# Sideband-asymmetry thermometry of a mechanical mode

A mechanical mode with mean phonon number $n$ scatters light from a weak probe into two sidebands. Anti-Stokes scattering removes a phonon and has a rate proportional to $n$. Stokes scattering adds one and has a rate proportional to $n+1$. If the cavity weights both processes equally, the ratio of the photon rates is

$$R=\frac{\Gamma_{\rm aS}}{\Gamma_{\rm S}}=\frac{n}{n+1},\qquad n=\frac{R}{1-R}.$$

The optical power, the coupling strength and the common detection efficiency cancel. This page derives the result, then works out how the probe heats the mode and how a detuning error changes the reading.

## Premises and conventions

One optical mode (operator $a$, frequency $\omega_c$) couples to one mechanical mode (operator $b$, angular frequency $\Omega$):

$$H=\hbar\omega_c a^\dagger a+\hbar\Omega b^\dagger b-\hbar g_0a^\dagger a\,(b+b^\dagger).$$

The commutators are $[a,a^\dagger]=[b,b^\dagger]=1$. The optical energy decay rate is $\kappa=\kappa_e+\kappa_i$, where $\kappa_e$ belongs to the port that is detected and $\kappa_i$ to all other loss. The mechanical energy decay rate is $\gamma$. All rates and frequencies in the formulas are angular.

The derivation uses these premises:

1. The probe is a coherent field at $\omega_L$, and all other optical inputs are in vacuum. The detuning is $\Delta=\omega_L-\omega_c$.
2. The coupling is weak enough to linearise the optical field about its mean.
3. The mechanical state is stationary, and its linewidth, including any optical contribution, is much smaller than $\kappa$ and $\Omega$.
4. Filters separate the two sidebands from each other and from the carrier. Both sidebands are detected with the same efficiency $\eta$.

The mechanical state need not be thermal for the phonon-number formula.

## Step 1: the linearised optical equation

Write $a=e^{-i\omega_Lt}(\alpha+d)$, where $\alpha$ is the mean amplitude and $d$ the fluctuation. Choose the optical phase so that $\alpha$ is real and positive; then $N=\alpha^2$ is the mean intracavity photon number. The static mechanical displacement shifts the cavity frequency. Include this shift in $\omega_c$, and let $b$ denote the mechanical fluctuation from here on.

The Heisenberg equation gives the coupling term $+ig_0a(b+b^\dagger)$ in $\dot a$. By premise 2, keep its part $ig_0\alpha(b+b^\dagger)$ and drop the product of two fluctuations. With $g=g_0\alpha$ and $x=b+b^\dagger$,

$$\dot d=\left(i\Delta-\frac{\kappa}{2}\right)d+igx+\xi,\qquad \xi=\sqrt{\kappa_e}\,d_e+\sqrt{\kappa_i}\,d_i.$$

Here $d_e$ and $d_i$ are the vacuum inputs. Once the initial transient has decayed, the solution is

$$d(t)=\int_0^\infty \chi(s)\,[igx(t-s)+\xi(t-s)]\,ds,\qquad \chi(s)=e^{(i\Delta-\kappa/2)s}.$$

## Step 2: from the cavity field to counted photons

The fluctuation leaving through the detected port is $d_{\rm out}=d_e-\sqrt{\kappa_e}\,d$. Photon counting measures the normally ordered correlation $\langle d_{\rm out}^\dagger(t+\tau)d_{\rm out}(t)\rangle$.

A vacuum input operator on the far right annihilates the input state. Its adjoint on the far left does the same to the bra. Every term that contains $d_e$, $d_i$ or their adjoints as explicit inputs therefore vanishes, which leaves

$$\langle d_{\rm out}^\dagger(t+\tau)d_{\rm out}(t)\rangle
=\kappa_eg^2\int_0^\infty\!\!\int_0^\infty\chi^*(s)\chi(s')\,C(\tau-s+s')\,ds\,ds',$$

with $C(\tau)=\langle x(t+\tau)x(t)\rangle$. The operator $x$ is the full Heisenberg operator, so the action of the probe on the mechanics is contained in $C$.

## Step 3: the mechanical correlation

Let $n=\langle b^\dagger b\rangle$ be the phonon number with the probe on. The commutator gives

$$\langle bb^\dagger\rangle=\langle b^\dagger b\rangle+1=n+1.$$

In a stationary state of the freely rotating mode, $\langle bb\rangle=\langle b^\dagger b^\dagger\rangle=0$, because these averages would oscillate at $2\Omega$. For times much shorter than the mechanical decay time, $b$ evolves as $e^{-i\Omega t}$, so

$$C(\tau)=n\,e^{i\Omega\tau}+(n+1)\,e^{-i\Omega\tau}.$$

The order of the operators matters. The extra 1 in the second coefficient comes from the commutator.

A field component $e^{-i\omega t}$ in the rotating frame is light at $\omega_L+\omega$, and it contributes $e^{+i\omega\tau}$ to the normally ordered correlation. The first term of $C$ thus produces light at $\omega_L+\Omega$, the anti-Stokes sideband. The second produces light at $\omega_L-\Omega$, the Stokes sideband.

## Step 4: the cavity weights

Insert $C$ into the double integral. For the first term, the integrals over $s$ and $s'$ are complex conjugates of each other, and

$$\int_0^\infty\chi(s)e^{i\Omega s}\,ds=\frac{1}{\kappa/2-i(\Delta+\Omega)}.$$

For the second term, replace $\Omega$ by $-\Omega$. The squared magnitudes define the two weights

$$w_{\rm aS}(\Delta)=\frac{1}{\kappa^2/4+(\Delta+\Omega)^2},\qquad
w_{\rm S}(\Delta)=\frac{1}{\kappa^2/4+(\Delta-\Omega)^2}.$$

The short-time form of $C$ suffices here because $\chi$ decays at the rate $\kappa/2$, while the mechanical correlation decays much more slowly by premise 3. Mechanical damping spreads each sideband over a narrow line. The photon rate in the line is the value of its correlation term at $\tau=0$. After multiplication by the detection efficiency,

$$\Gamma_{\rm aS}=\eta\kappa_eg^2w_{\rm aS}\,n,\qquad
\Gamma_{\rm S}=\eta\kappa_eg^2w_{\rm S}\,(n+1).$$

## Step 5: the ratio and its inversion

The measured ratio at a general detuning is

$$\rho(\Delta)=\frac{\Gamma_{\rm aS}}{\Gamma_{\rm S}}=\frac{w_{\rm aS}(\Delta)}{w_{\rm S}(\Delta)}\,\frac{n}{n+1}.$$

The weights are equal when $(\Delta+\Omega)^2=(\Delta-\Omega)^2$, that is, when $4\Delta\Omega=0$. Since $\Omega>0$, this requires $\Delta=0$: the probe sits on the cavity resonance. Then $\rho(0)=R=n/(n+1)$. Solving $R(n+1)=n$ for $n$ gives

$$\boxed{\,n=\frac{R}{1-R}=\frac{\Gamma_{\rm aS}}{\Gamma_{\rm S}-\Gamma_{\rm aS}}\,}$$

The second form shows where the absolute scale comes from. At $\Delta=0$ the difference $\Gamma_{\rm S}-\Gamma_{\rm aS}=\eta\kappa_eg^2w_{\rm S}$ is the signal of one phonon, and the anti-Stokes rate is measured in that unit.

These are photon rates. A ratio of optical powers contains the additional factor $(\omega_L+\Omega)/(\omega_L-\Omega)$, because each photon carries its own energy, and must be divided by it.

**Temperature.** For a thermal state at temperature $T$, $n=1/(e^{\hbar\Omega/k_BT}-1)$. Hence $n+1=e^{\hbar\Omega/k_BT}\,n$, and

$$R=e^{-\hbar\Omega/k_BT},\qquad T=\frac{\hbar\Omega}{k_B\ln(1/R)}.$$

For a nonthermal state, the last formula defines an effective temperature: that of a thermal state with the same $n$.

## Step 6: what the probe does to the mode

The number $n$ describes the mode while it is being probed. To relate it to the bath, take as a further premise that the bath alone relaxes the phonon number according to $\dot n=-\gamma(n-n_{\rm th})$, where $n_{\rm th}$ is the thermal value at the bath temperature.

The linearised coupling is $-\hbar g(d+d^\dagger)(b+b^\dagger)$. Its term $d^\dagger b$ creates an anti-Stokes photon and removes a phonon. Its term $d^\dagger b^\dagger$ creates a Stokes photon and adds a phonon. The total scattering rates follow from Step 4 with $\eta\kappa_e$ replaced by $\kappa$, since photons leaving through any channel count. Therefore

$$\dot n=-\gamma(n-n_{\rm th})+\kappa g^2\left[w_{\rm S}(n+1)-w_{\rm aS}n\right].$$

Setting $\dot n=0$ gives

$$n(\Delta)=\frac{\gamma n_{\rm th}+\kappa g^2w_{\rm S}}{\gamma+\kappa g^2(w_{\rm aS}-w_{\rm S})}.$$

This stationary solution requires a positive denominator. At $\Delta=0$ the optical damping cancels, but the added phonons remain:

$$n(0)=n_{\rm th}+\frac{A}{\gamma},\qquad A=\frac{\kappa g^2}{\kappa^2/4+\Omega^2}.$$

Since $g^2=g_0^2N$, the added phonon number is proportional to the photon number. Readings of $n$ at several relative probe powers, extrapolated linearly to zero power, give $n_{\rm th}$. This too needs no absolute power calibration.

## Step 7: sensitivity to unequal weights

Differentiating the inversion gives

$$\frac{dn}{dR}=\frac{1}{(1-R)^2}=(n+1)^2,
\qquad\text{so}\qquad
\frac{\delta n}{n}=(n+1)\,\frac{\delta R}{R}$$

to first order. A relative error in the ratio is multiplied by $n+1$.

A small detuning produces such an error. From the weights,

$$\left.\frac{d}{d\Delta}\ln\frac{w_{\rm aS}}{w_{\rm S}}\right|_{\Delta=0}
=-\frac{4\Omega}{\kappa^2/4+\Omega^2}.$$

At fixed $n$, a relative error of at most $\varepsilon$ in the inferred phonon number therefore requires, to first order,

$$|\Delta|\le\frac{\varepsilon\,(\kappa^2/4+\Omega^2)}{4\Omega(n+1)}.$$

A red-detuned probe ($\Delta<0$) favours the anti-Stokes sideband and, as long as $\rho<1$, makes the mode look hotter than it is. A blue-detuned probe makes it look colder.

**Cancelling the weights.** Measure at $+\Delta$ and $-\Delta$ with the same intracavity photon number. Because $w_{\rm aS}(-\Delta)=w_{\rm S}(\Delta)$, the weights drop out of the product:

$$\rho(\Delta)\rho(-\Delta)=\frac{n(\Delta)}{n(\Delta)+1}\,\frac{n(-\Delta)}{n(-\Delta)+1}.$$

The product is even in $\Delta$ and equals $R^2$ at $\Delta=0$. The geometric mean $\bar\rho=\sqrt{\rho(\Delta)\rho(-\Delta)}$ thus differs from $R$ first at order $\Delta^2$, through the change of $n$ itself. The estimate is $\bar n=\bar\rho/(1-\bar\rho)$.

## Numerical illustration: a disk resonator at 1 GHz and 4 K

Consider a model gallium arsenide disk with $\Omega/2\pi=$ 1 GHz and a bath at 4 K. The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $\kappa/2\pi$ | 2 GHz |
| $\kappa_e/\kappa$ | 0.5 |
| $\gamma/2\pi$ | 0.1 MHz |
| $g_0/2\pi$ | 0.2 MHz |
| Intracavity photon number $N$ | 1000 |
| Detection efficiency $\eta$ | 0.1 |

**Premises.** The ratio $\gamma/\kappa$ is 5.0 × 10⁻⁵. The mean-square cavity frequency modulation divided by $\kappa^2$, $g_0^2(2n+1)/\kappa^2$, is 1.7 × 10⁻⁶. Both are small, as the narrow-line and linearisation premises require.

**Phonon number.** The bath value is $n_{\rm th}=$ 82.85. The resonant probe adds $A/\gamma=$ 0.400 phonons, so $n=$ 83.25.

**Sidebands.** The detected rates are

- anti-Stokes: 1.0461 × 10⁶ s⁻¹
- Stokes: 1.0587 × 10⁶ s⁻¹

Their ratio is $R=$ 0.988130, and the asymmetry is $1-R=$ 0.01187. Inserting the unrounded ratio into $n=R/(1-R)$ returns 83.25 phonons. The corresponding effective temperature is 4.019 K; its excess over the bath temperature is the heating by the probe.

**Detuning.** To keep the first-order weighting error in $n$ within 5 %, $|\Delta|/2\pi$ must not exceed 0.297 MHz. Now let the probe be off resonance by an assumed 1 MHz, with $N$ unchanged:

| Probe | Measured ratio | Phonon number inferred from it |
|---|---|---|
| Red, $\Delta<0$ | 0.990099 | 100.0 |
| Blue, $\Delta>0$ | 0.986165 | 71.28 |
| Geometric mean of both | 0.988130 | 83.25 |

The two single readings lie on opposite sides of the resonant value $n=$ 83.25, and the geometric mean recovers it to the figures shown.

A single reading at $\Delta$ is compared with the geometric mean of the readings at $\pm\Delta$ by plotting the phonon number inferred from each against the detuning, with the bath at 4 K and $N=$ 1000 held fixed. The single reading falls from the red side to the blue, most steeply on the red side, while the geometric mean stays level on this scale. The vertical lines mark the first-order detuning limits for an error of 5 %.

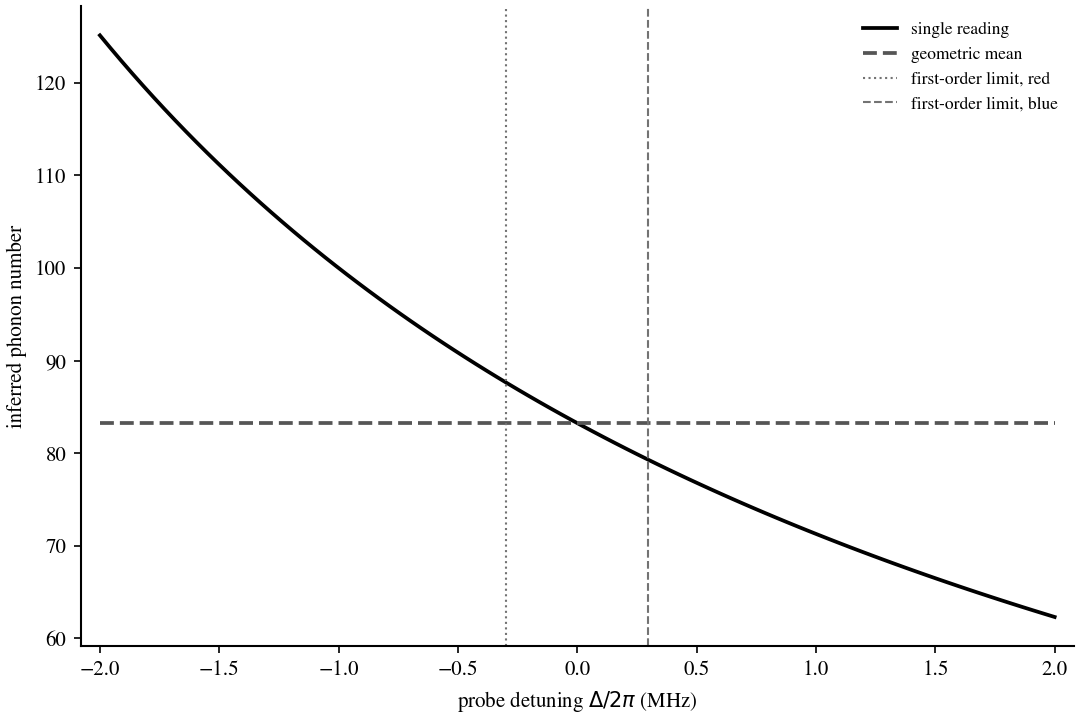

